Dear colleague,

When you divide a measured polarization by the magnetic field and compare the quotient with the magnetoelectric tensor that symmetry allows, you assume that the response is linear in the field. Here is where that assumption enters the derivation, what the first correction is when it is dropped, and how large the correction comes out. I take the magnetic point group mmm′ for your LiCoPO₄ crystal as a premise, and the form of the correction follows from that group. Its size needs a free energy. For this I use a model antiferromagnet of the same symmetry with assumed parameters, so the numbers below belong to the model and not to LiCoPO₄.

Where linearity enters

Let the crystal be a single magnetic domain, held at fixed temperature and strain in zero electric field. H is the static, uniform magnetic field inside it and P is the electric polarization. I use SI units, so that the tensor α in P_i = α_ij H_j, summed over j, is measured in s/m.

An operation of the magnetic point group consists of an orthogonal matrix R and a sign θ. The sign is −1 for a primed operation, which contains time reversal, and +1 otherwise. P is a polar vector, even under time reversal, and H is an axial vector, odd under time reversal. They therefore transform as

P → R P,   H → θ det(R) R H.   (1)

An operation of the group leaves the zero-field domain unchanged. It thus carries the state reached from that domain in a field H into the state reached from it in the transformed field. Provided this state is a single-valued function of the field,

P(θ det(R) R H) = R P(H).   (2)

So far linearity has not been used. It enters at the next step, where we put P = αH into (2). This gives θ det(R) α R = R α, and multiplying from the right by the transpose Rᵀ we obtain

α = θ det(R) R α Rᵀ.   (3)

For time reversal 1′ and for the inversion −1, equation (3) reads α = −α, so either operation makes the tensor vanish. For their product −1′ it reads α = α, which is no restriction.

For mmm′, choose x, y and z normal to the three mirrors σ_x, σ_y and σ_z, with σ_z the primed one. The eight operations are R = diag(a, b, c), where each of a, b, c is ±1, and θ = c. Since det(R) = abc and c² = 1, the rule (1) becomes

(P_x, P_y, P_z) → (a P_x, b P_y, c P_z),
(H_x, H_y, H_z) → (b H_x, a H_y, abc H_z).   (4)

An element α_ij survives when P_i and H_j acquire the same factor under all eight operations. That pairs P_x with H_y and P_y with H_x, and leaves P_z and H_z without partners:

P_x = α_xy H_y,   P_y = α_yx H_x,   P_z = 0.   (5)

The form of the first correction

Now replace linearity by the weaker premise that P(H) has a Taylor series about H = 0. Equation (2) must then hold order by order. In first order it gives (3) again, with α defined as the derivative ∂P_i/∂H_j at zero field. The allowed form of the tensor therefore stands. What we lose are two inferences from it: that the quotient of polarization and field equals an element of α, and that an empty row of α means an absent component of P.

The group contains −1′, the case a = b = c = −1, which by (4) reverses both P and H. Hence P(−H) = −P(H), and all even orders vanish. The first correction is cubic in the field.

To find its form, take a monomial with the powers p, q and r of H_x, H_y and H_z. Under (4) it is multiplied by a to the power q + r, by b to the power p + r, and by c to the power r. It can appear in P_x if the total factor is a, which requires q odd with p and r even. It can appear in P_y if the factor is b, which requires p odd with q and r even. It can appear in P_z if the factor is c, which requires all three powers to be odd. Through third order, then,

P_x = H_y (α_xy + γ₁ H_x² + γ₂ H_y² + γ₃ H_z²),
P_y = H_x (α_yx + γ₄ H_x² + γ₅ H_y² + γ₆ H_z²),
P_z = γ₇ H_x H_y H_z.   (6)

Seven cubic coefficients join the two linear ones. Six of them make the existing responses depend on the field strength. The seventh produces a polarization along z, where (5) has none. The parity rules also show that, for a field along a crystal axis, the components of P that vanish in (5) vanish at every order; P_z needs all three field components at once.

I shall calculate three arrangements. A field along x gives α_yx and γ₄, a field along y gives α_xy and γ₂, and P_z in an oblique field gives γ₇. The other four coefficients do not enter these three signals.

A model with the symmetry mmm′

Take two sublattices of spin-1/2 moments, each moment of size μ in every direction, and treat them in the mean-field approximation. Let u and v be the mean moments of the sublattices in units of μ, and define

m = (u + v)/2,   l = (u − v)/2.

Assume that σ_x exchanges the sublattices, while σ_y and σ_z map each onto itself. Then m transforms as an axial vector, and l as an axial vector with an extra sign change under σ_x. Consider a state with m = 0 and l along y. Under σ_x the two sign changes cancel, σ_y leaves l alone, and σ_z reverses it, which time reversal undoes. This state has the group mmm′.

The exchange energy per pair of moments is assumed to be J Σ j_k u_k v_k, summed over k = x, y, z, with j_y = 1 and 0 < j_z < j_x < 1, so that y is the easy axis. Define the temperature T_N, the reduced temperature t and the reduced field h by

J = k_B T_N,   t = T/T_N,   h = H/H₀,   μ₀H₀ = J/μ.

With the entropy of a two-level system, the free energy per pair in units of J is, up to a constant,

f = Σ j_k u_k v_k − h·(u + v) + G(|u|) + G(|v|),
G(w) = (t/2) [(1 + w) ln(1 + w) + (1 − w) ln(1 − w)].   (7)

The derivative of G is A(w) = t artanh w.

The polarization must be odd in l, because inversion exchanges the sublattices, and of even total degree in m and l, because time reversal reverses both. I assume it to be of the lowest such degree, which is bilinear. The three mirrors allow seven products, and I give them all the same assumed coefficient λ:

P_x = λ (m_x l_x + m_y l_y + m_z l_z),
P_y = λ (m_x l_y + m_y l_x),
P_z = λ (m_x l_z + m_z l_x).   (8)

The coupling to an electric field E is −E·P per unit volume. At E = 0 it does not shift the equilibrium, so we may find m and l from (7) and insert them into (8).

Write φ(w) = A(w)/w. Setting the derivatives of f to zero gives φ(|u|) u_k + j_k v_k = h_k, and the same equation with u and v exchanged. Let s be half the sum and d half the difference φ(|u|) − φ(|v|) of the two values of φ. Half the sum and half the difference of the two equations are

(s + j_k) m_k + d l_k = h_k,
(s − j_k) l_k + d m_k = 0,   (9)

with no sum over k. In zero field and for t < 1 they have the solution m = 0, l = (0, l₀, 0), where l₀ is the positive root of l₀ = tanh(l₀/t). There s = 1 and d = 0. We shall need the first three derivatives of A at l₀:

A₁ = t/(1 − l₀²),
A₂ = 2t l₀/(1 − l₀²)²,
A₃ = 2t (1 + 3l₀²)/(1 − l₀²)³.   (10)

With l_y = l₀ + δ, the change of f at zero field is, to second order,

(1 + j_x) m_x² + (1 + A₁) m_y² + (1 + j_z) m_z² + (1 − j_x) l_x² + (A₁ − 1) δ² + (1 − j_z) l_z².

A is convex between 0 and 1 and vanishes at 0, so A₁ exceeds A(l₀)/l₀ = 1. All six coefficients are therefore positive. The domain is a strict local minimum, and by the implicit function theorem it continues into a single-valued branch with a Taylor series in h. The model thus meets the premises of (2) and (6), and I follow this branch throughout.

Adding the field term −2h·m to the quadratic form and minimizing gives the first-order moments

m_x = h_x/(1 + j_x),   m_y = h_y/(1 + A₁),   m_z = h_z/(1 + j_z),   (11)

while l is unchanged to this order. Then (8) reproduces (5), with

α_xy = λ l₀/[(1 + A₁) H₀],   α_yx = λ l₀/[(1 + j_x) H₀].   (12)

In the model, linearity therefore amounts to two statements: m is proportional to the field, and l keeps its zero-field length and direction. Each of our three arrangements departs from these in its own way.

Field along x

The sublattices cant symmetrically, u = (m_x, l_y, 0) and v = (m_x, −l_y, 0). Their lengths are equal, so d = 0. The second line of (9) for k = y then requires s = 1, which means that both lengths stay at l₀. The first line gives m_x = h/(1 + j_x) without further correction, and l_y follows from m_x² + l_y² = l₀². For h < (1 + j_x) l₀ we have

P_y = α_yx H √[1 − h²/((1 + j_x)² l₀²)].   (13)

Expanding the root,

P_y = α_yx H (1 + C_x h² + …),   C_x = −1/[2 (1 + j_x)² l₀²],   (14)

where the index on C names the direction of the field. Thus γ₄ = α_yx C_x/H₀². The correction is negative at every temperature below T_N, because canting at fixed length takes from l_y what it gives to m_x.

Field along y

Both sublattices stay on the y axis, one growing and the other shrinking. Writing m and l for the y components, the equilibrium conditions are

[A(l + m) + A(l − m)]/2 = l,
[A(l + m) − A(l − m)]/2 + m = h.   (15)

Put l = l₀ + δ, where δ is of order m². The first equation gives A₁δ + A₂m²/2 = δ, or

δ = −A₂ m²/[2 (A₁ − 1)].

The second gives h = (1 + A₁) m + A₂ δ m + A₃ m³/6. After inserting δ, this is

h = (1 + A₁) m − Q m³,   Q = A₂²/[2 (A₁ − 1)] − A₃/6.

In terms of the first-order moment m₁ = h/(1 + A₁), its inverse is m = m₁ + Q m₁³/(1 + A₁). The polarization is P_x = λ m (l₀ + δ), and collecting the cubic terms we find

P_x = α_xy H (1 + C_y h² + …),
C_y = [Q/(1 + A₁) − A₂/(2 l₀ (A₁ − 1))]/(1 + A₁)².   (16)

Thus γ₂ = α_xy C_y/H₀². The first term in the bracket is the nonlinearity of the magnetization. The second is the loss of antiferromagnetic order and is negative. The sign of C_y depends on their balance.

A single product from (8) contributes in each of these two arrangements. Its coefficient cancels from the relative correction, so C_x and C_y depend neither on λ nor on my choice of seven equal coefficients.

Oblique field

A polarization along z needs l to turn away from y. To first order the lengths of the sublattice moments are l₀ + m_y and l₀ − m_y. The slope of φ at l₀ is (A₁ − 1)/l₀, so

d = (A₁ − 1) m_y/l₀.

The second line of (9), with s = 1 to leading order, now gives

l_x = −d m_x/(1 − j_x),   l_z = −d m_z/(1 − j_z).

Both are of second order in the field. The component H_y makes the sublattices unequal, and the transverse components then turn l. Inserting these expressions and (11) into (8) gives

P_z = λ C_z h_x h_y h_z,
C_z = −(A₁ − 1) [1/(1 − j_x) + 1/(1 − j_z)]/[l₀ (1 + j_x) (1 + A₁) (1 + j_z)].   (17)

Here the index names the direction of P. This is the last line of (6), with γ₇ = λ C_z/H₀³. The denominators 1 − j_x and 1 − j_z are the stiffnesses against turning l.

How large it is

I assume T_N = 20 K, μ = 3 Bohr magnetons, j_x = 0.6, j_z = 0.4 and λ = 300 μC/m². The field scale is then μ₀H₀ = 9.92 T. Take a working field μ₀H = 2 T, for which h = 0.202. Equations (14) and (16) give these coefficients:

T (K)     l₀        C_x        C_y
10       0.958     -0.213     2.100
14       0.829     -0.284     0.434
16       0.710     -0.387     -0.108
18       0.525     -0.707     -0.938

The next table shows by how many percent the quotient P/H departs from the element of α at the working field. The columns marked "cubic" are C_x h² and C_y h². Those marked "full" come from (13) and from a numerical solution of (15), without expansion.

T (K)    H along x, cubic    full      H along y, cubic    full
10         -0.87           -0.87          8.53           8.53
14         -1.16           -1.16          1.76           1.62
16         -1.57           -1.58          -0.44           -0.59
18         -2.87           -2.92          -3.81           -4.08

The largest difference between a cubic entry and its full partner is 0.27 percentage points, which measures all higher orders together. For the field along y, the second derivatives of (7) show that the collinear state is stable against small tilts if φ(|u|) φ(|v|) > j_x², and against small changes of length if the product of the slopes of A at |u| and |v| exceeds 1. Both conditions hold in all four rows.

The coefficient C_y is positive in the first two rows and negative in the last two. It passes through zero at 15.6 K. At that temperature P_x is linear in H_y through third order, while P_y against H_x still bends, so a straight line in one arrangement does not establish linearity in the other.

Temperature is varied in the figure, which shows C_x from (14) and C_y from (16) at fixed T_N = 20 K and j_x = 0.6. C_x stays negative and changes slowly at the lower temperatures, while C_y falls from large positive values through zero at 15.6 K and then drops below C_x. Both grow rapidly in magnitude as T approaches T_N.

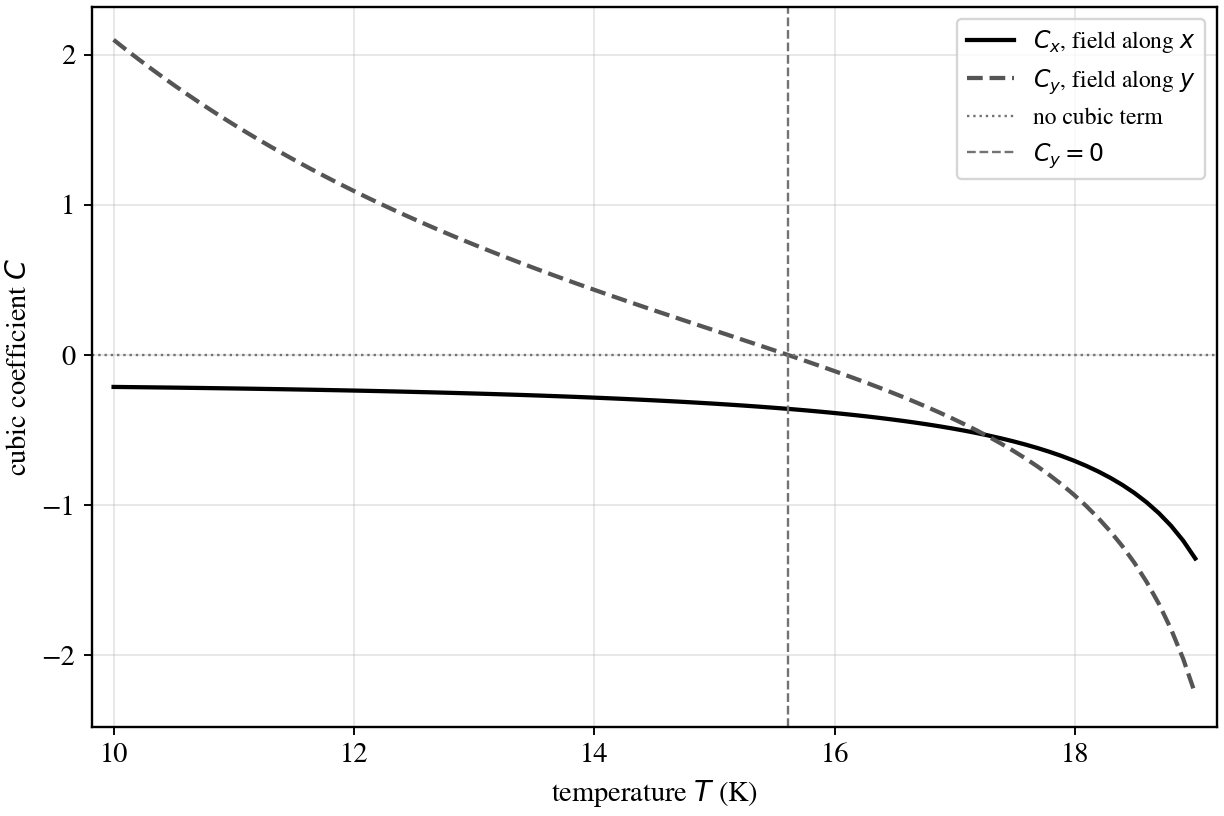

Close to T_N we have l₀² ≈ 3(1 − t), A₁ − 1 ≈ 2(1 − t) and A₂ ≈ 2l₀, and Q stays finite. The leading terms of the coefficients are then

C_x ≈ −1/[6 (1 + j_x)² (1 − t)],   C_y ≈ −1/[8 (1 − t)].   (18)

The field range within which the cubic term stays below a chosen fraction of the linear one thus shrinks as √(1 − t).

At 14 K the model has α_xy = 9.73 ps/m and α_yx = 19.7 ps/m. The cubic term reaches 1 percent of the linear one at μ₀H = 1.86 T along x and at 1.51 T along y. The two corrections have opposite signs there, so they reinforce each other in the ratio of the two responses. At the working field, the ratio α_xy/α_yx read from the quotients is too high by (C_y − C_x) h² = 2.9 percent, to this order.

At the same temperature C_z = −0.856. Direct the working field at equal angles to the three positive axes, so that each component of h is h/√3. The third-order polarization along z is then P_z = −0.405 μC/m², against a linear P_y = 18.1 μC/m² in the same field. The component that (5) sets to zero has 2.2 percent of the size of that allowed one, with the group mmm′ fully intact.

What this means for your analysis

The error in α depends on how you extract it. Let P = αH (1 + C h²), with C standing for C_x or C_y. The quotient P/H is off by the fraction C h². The local slope dP/dH is off by 3C h². A least-squares line through the origin, fitted with uniform weight from zero field up to h, is off by (3/5) C h². For the field along y at 14 K and 2 T, these three errors are 1.8, 5.3 and 1.1 percent.

You can remove the cubic term without knowing C. By (6), readings at H and H/2 along the same axis combine as

[8 P(H/2) − P(H)]/(3H) = α + terms of order H⁴.   (19)

Applied to the full solution of (15) at the same temperature and field, this leaves an error of magnitude 0.035 percent in α_xy, compared with 1.6 percent for the plain quotient.

To measure γ₇ you must separate P_z from the other components. An electrode with unit normal n records n·P. In the oblique field above, a tilt of n from z toward y by 1.3 degrees lets in as much of the linear P_y as it records of P_z. The parity rules provide the separation: P_x and P_y are even in H_z at every order, and P_z is odd. If you reverse H_z at fixed H_x and H_y, all referred to the crystal axes, half the difference of the two readings is n_z P_z. It scales as the cube of the field at leading order, and it changes sign when you reverse H_x or H_y instead.

The form (6), the combination (19) and this reversal test rest on the group mmm′ and on a single domain that responds smoothly to a static, uniform field. The sizes rest in addition on the mean-field free energy (7), the bilinear polarization (8) and the assumed parameters. For your crystal, plot P_x/H_y against H_y² and P_y/H_x against H_x². The intercepts are the two elements that (3) allows, and the initial slopes are γ₂ and γ₄, the first corrections to them.

With best wishes